# Spherical and cubic parts of a Luttinger Hamiltonian by tensor recoupling

## Problem

A model semiconductor of the diamond structure has a fourfold valence-band edge, described by an angular momentum $\mathbf J$ with $J=3/2$. Here $\mathbf J$ is dimensionless, so $J^2=15/4$. The hole energy is counted positive into the band:

$$H=\frac{\hbar^2}{2m_0}\Big[\big(\gamma_1+\tfrac52\gamma_2\big)k^2-2\gamma_2\sum_i k_i^2J_i^2-2\gamma_3\sum_{i<j}k_ik_j(J_iJ_j+J_jJ_i)\Big].$$

The components of $\mathbf k$ are numbers, $m_0$ is the free-electron mass, and $x,y,z$ are the cubic axes. The parameters of the model are assumed: $\gamma_1=$ 13, $\gamma_2=$ 4, $\gamma_3=$ 5.5. The wave vector has the length $k=$ 0.3 nm⁻¹.

1. Split $H$ into a rotationally invariant part and a cubic part.
2. Find the hole energies for $\mathbf k$ along [001], [111] and [110], and compare them with those of the invariant part.

**Conventions.** Spherical components of a vector are $V_0=V_z$ and $V_{\pm1}=\mp(V_x\pm iV_y)/\sqrt2$. With Condon–Shortley phases,

$$[P^a\times Q^b]^K_M=\sum_{\alpha\beta}\langle a\alpha\, b\beta|KM\rangle P_\alpha Q_\beta,\qquad P^K\!\cdot Q^K=\sum_q(-1)^qP_qQ_{-q}.$$

The order of the factors is kept. For vectors the dot is the ordinary scalar product, and $[\mathbf A\times\mathbf B]^0=-\mathbf A\cdot\mathbf B/\sqrt3$.

## Solution

### Results

Let $K=[\mathbf k\times\mathbf k]^2$ and $Q=[\mathbf J\times\mathbf J]^2$. Then

$$H=\frac{\hbar^2}{2m_0}\Big[\gamma_1k^2-2\bar\gamma\,K\cdot Q+\frac{\sqrt{70}}5\,\Delta\Big([K\times Q]^4_0+\sqrt{\tfrac5{14}}\big([K\times Q]^4_4+[K\times Q]^4_{-4}\big)\Big)\Big],$$

$$\bar\gamma=\frac{2\gamma_2+3\gamma_3}5,\qquad \Delta=\gamma_3-\gamma_2 .$$

The first two terms are invariant under joint rotations of $\mathbf k$ and $\mathbf J$. The third is the cubic part. In the model $\bar\gamma=$ 4.90 and $\Delta=$ 1.50.

Along each direction there are two doubly degenerate levels,

$$E_\mp=E_0(\gamma_1\mp2\beta),\qquad E_0=\frac{\hbar^2k^2}{2m_0},$$

where $E_-$ is the heavy-hole and $E_+$ the light-hole energy. The energy scale is

$E_0=$ (38.1 meV nm²) × (0.3 nm⁻¹)² = 3.43 meV.

| Case | $\beta$ | Value of $\beta$ | $E_-$ (meV) | $E_+$ (meV) | $E_-$ minus invariant value (meV) |
|---|---|---|---|---|---|
| invariant part | $\bar\gamma$ | 4.90 | 11.0 | 78.2 | 0 |
| [001] | $\gamma_2$ | 4 | 17.1 | 72.0 | 6.17 |
| [111] | $\gamma_3$ | 5.5 | 6.86 | 82.3 | −4.11 |
| [110] | $\frac12\sqrt{\gamma_2^2+3\gamma_3^2}$ | 5.17 | 9.15 | 80.0 | −1.82 |

The cubic part raises the heavy-hole energy along [001] and lowers it along [111] and [110].

The angle $\theta$ between $\mathbf k$ and [001] is varied in the plane through [001], [111] and [110], and the heavy-hole energy is plotted for fixed $k=$ 0.3 nm⁻¹, $\gamma_1=$ 13, $\gamma_2=$ 4 and $\gamma_3=$ 5.5. From its highest value at [001] the energy falls through the invariant value to a minimum at [111]. It then rises towards [110] but stays below the invariant value.

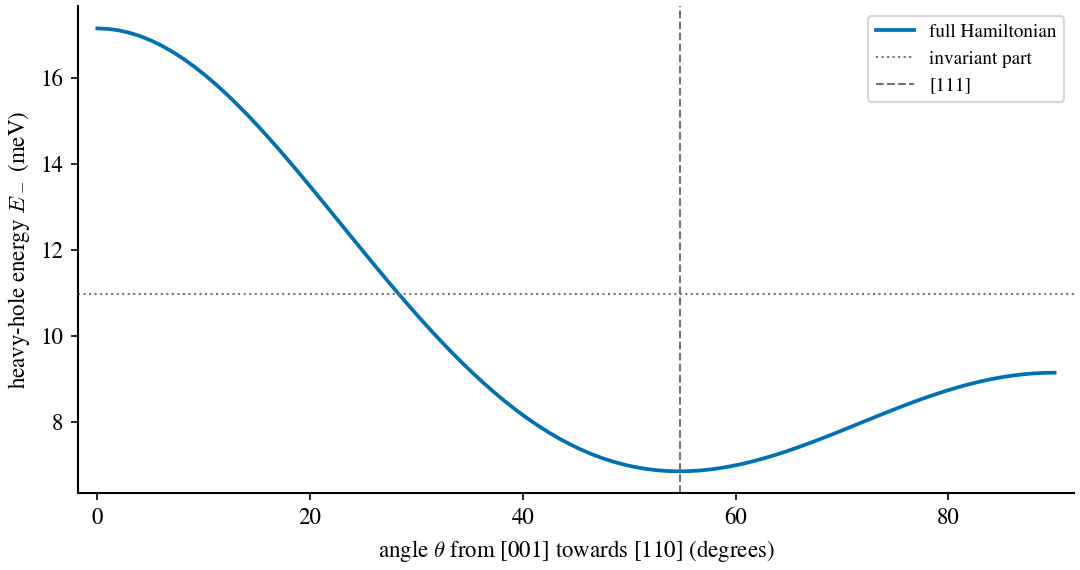

### Proof 1: recoupling three tensors

For irreducible tensors of ranks $a,b,c$,

$$\big[[A^a\times B^b]^e\times C^c\big]^K=\sum_f R_{ef}\,\big[A^a\times[B^b\times C^c]^f\big]^K,$$

$$R_{ef}=(-1)^{a+b+c+K}\sqrt{(2e+1)(2f+1)}\begin{Bmatrix}a&b&e\\c&K&f\end{Bmatrix}.$$

Both sides are sums of $A_\alpha B_\beta C_\gamma$ with products of Clebsch–Gordan coefficients. These products are the components of the states $|(ab)e,c;KM\rangle$ and $|a,(bc)f;KM\rangle$ of three angular momenta. The overlap of two such states does not depend on $M$, and the 6j symbol is defined by setting this overlap equal to $R_{ef}$. The factors stay in order, so no commutation is needed. The matrix $R$ is real and orthogonal, so the inverse relation has the same coefficients, summed over $e$.

### Proof 2: four vectors

Let the components of $\mathbf B$ commute with those of $\mathbf A$ and $\mathbf C$. The inverse relation for the order $\mathbf B,\mathbf A,\mathbf C$ with $f=0$, $K=1$ uses

$$\begin{Bmatrix}1&1&e\\1&1&0\end{Bmatrix}=\frac{(-1)^e}3 .$$

Since $[\mathbf B\times\mathbf A]^e=(-1)^e[\mathbf A\times\mathbf B]^e$, it gives

$$\mathbf B(\mathbf A\cdot\mathbf C)=-\sqrt3\,\big[\mathbf B\times[\mathbf A\times\mathbf C]^0\big]^1=-\frac1{\sqrt3}\sum_e\sqrt{2e+1}\,\big[[\mathbf A\times\mathbf B]^e\times\mathbf C\big]^1 .$$

The scalar product with $\mathbf D$ on the right brings another factor $-\sqrt3$:

$$(\mathbf A\cdot\mathbf C)(\mathbf B\cdot\mathbf D)=\sum_e\sqrt{2e+1}\,\Big[\big[[\mathbf A\times\mathbf B]^e\times\mathbf C\big]^1\times\mathbf D\Big]^0 .$$

Recouple $[\mathbf A\times\mathbf B]^e,\mathbf C,\mathbf D$ to $K=0$. This requires $f=e$, and

$$\begin{Bmatrix}e&1&1\\1&0&e\end{Bmatrix}=\frac{(-1)^e}{\sqrt{3(2e+1)}}$$

makes the recoupling coefficient 1. With $[P^e\times Q^e]^0=(-1)^eP^e\cdot Q^e/\sqrt{2e+1}$ the result is

$$(\mathbf A\cdot\mathbf C)(\mathbf B\cdot\mathbf D)=\sum_{e=0}^2(-1)^e[\mathbf A\times\mathbf B]^e\cdot[\mathbf C\times\mathbf D]^e .$$

**Corollary.** Let all components commute. Exchange $\mathbf C$ and $\mathbf D$ and subtract. The term $e=1$ remains, and $[\mathbf A\times\mathbf B]^1=(i/\sqrt2)\,\mathbf A\wedge\mathbf B$, where $\wedge$ is the Cartesian vector product. Hence

$$(\mathbf A\cdot\mathbf C)(\mathbf B\cdot\mathbf D)-(\mathbf A\cdot\mathbf D)(\mathbf B\cdot\mathbf C)=(\mathbf A\wedge\mathbf B)\cdot(\mathbf C\wedge\mathbf D)=\big((\mathbf A\wedge\mathbf B)\wedge\mathbf C\big)\cdot\mathbf D .$$

As $\mathbf D$ is arbitrary, $(\mathbf A\wedge\mathbf B)\wedge\mathbf C=\mathbf B(\mathbf A\cdot\mathbf C)-\mathbf A(\mathbf B\cdot\mathbf C)$, the BAC–CAB rule.

### Proof 3: splitting the Hamiltonian

Set $\mathbf A=\mathbf B=\mathbf k$ and $\mathbf C=\mathbf D=\mathbf J$. The components of $\mathbf k$ commute with everything, so the identity holds although those of $\mathbf J$ do not commute among themselves. The term $e=1$ vanishes because $[\mathbf k\times\mathbf k]^1=0$:

$$(\mathbf k\cdot\mathbf J)^2=\tfrac13k^2J^2+K\cdot Q=\tfrac54k^2+K\cdot Q .$$

Expanding the square gives $K\cdot Q=S_E+S_T$ with

$$S_E=\sum_ik_i^2J_i^2-\tfrac54k^2,\qquad S_T=\sum_{i<j}k_ik_j(J_iJ_j+J_jJ_i).$$

The Hamiltonian becomes

$$H=\frac{\hbar^2}{2m_0}\big[\gamma_1k^2-2\gamma_2S_E-2\gamma_3S_T\big].$$

Insert $\gamma_2=\bar\gamma-\frac35\Delta$ and $\gamma_3=\bar\gamma+\frac25\Delta$:

$$H=\frac{\hbar^2}{2m_0}\Big[\gamma_1k^2-2\bar\gamma\,K\cdot Q+\tfrac25\Delta\,(3S_E-2S_T)\Big].$$

In spherical components $S_E=K_0Q_0+\frac12(K_2+K_{-2})(Q_2+Q_{-2})$, and $S_T=K\cdot Q-S_E$. Therefore

$$3S_E-2S_T=3K_0Q_0+2(K_1Q_{-1}+K_{-1}Q_1)+\tfrac12(K_2Q_{-2}+K_{-2}Q_2)+\tfrac52(K_2Q_2+K_{-2}Q_{-2}).$$

The coefficients $\langle2q\,2{-q}|40\rangle$ are $6/\sqrt{70}$, $4/\sqrt{70}$ and $1/\sqrt{70}$ for $|q|=0,1,2$, and $[K\times Q]^4_{\pm4}=K_{\pm2}Q_{\pm2}$. So $3S_E-2S_T$ is $\sqrt{70}/2$ times the rank-4 bracket in the stated result. It has no rank-0 part, which fixes $\bar\gamma$.

### Proof 4: energies

Along a unit vector $\mathbf n$, $K\cdot Q=k^2[(\mathbf n\cdot\mathbf J)^2-\frac54]$ has the eigenvalues $+k^2$ and $-k^2$, each twice. This gives $\beta=\bar\gamma$ for the invariant part.

- **[001]:** $S_T=0$ and $S_E=K\cdot Q$, so $\beta=\gamma_2$.
- **[111]:** $S_E=0$ and $S_T=K\cdot Q$, so $\beta=\gamma_3$.
- **[110]:** $S_E=k^2(\frac58-\frac12J_z^2)$ equals $-\frac12k^2$ for $J_z=\pm\frac32$ and $+\frac12k^2$ for $J_z=\pm\frac12$. The term $S_T=\frac12k^2(J_xJ_y+J_yJ_x)$ links states whose $J_z$ differs by 2, with matrix elements of modulus $\frac{\sqrt3}2k^2$. Two blocks of size 2 result, and $2\gamma_2S_E+2\gamma_3S_T$ has the eigenvalues $\pm k^2\sqrt{\gamma_2^2+3\gamma_3^2}$.

Multiplication by $\hbar^2/2m_0$ gives the energies in the table.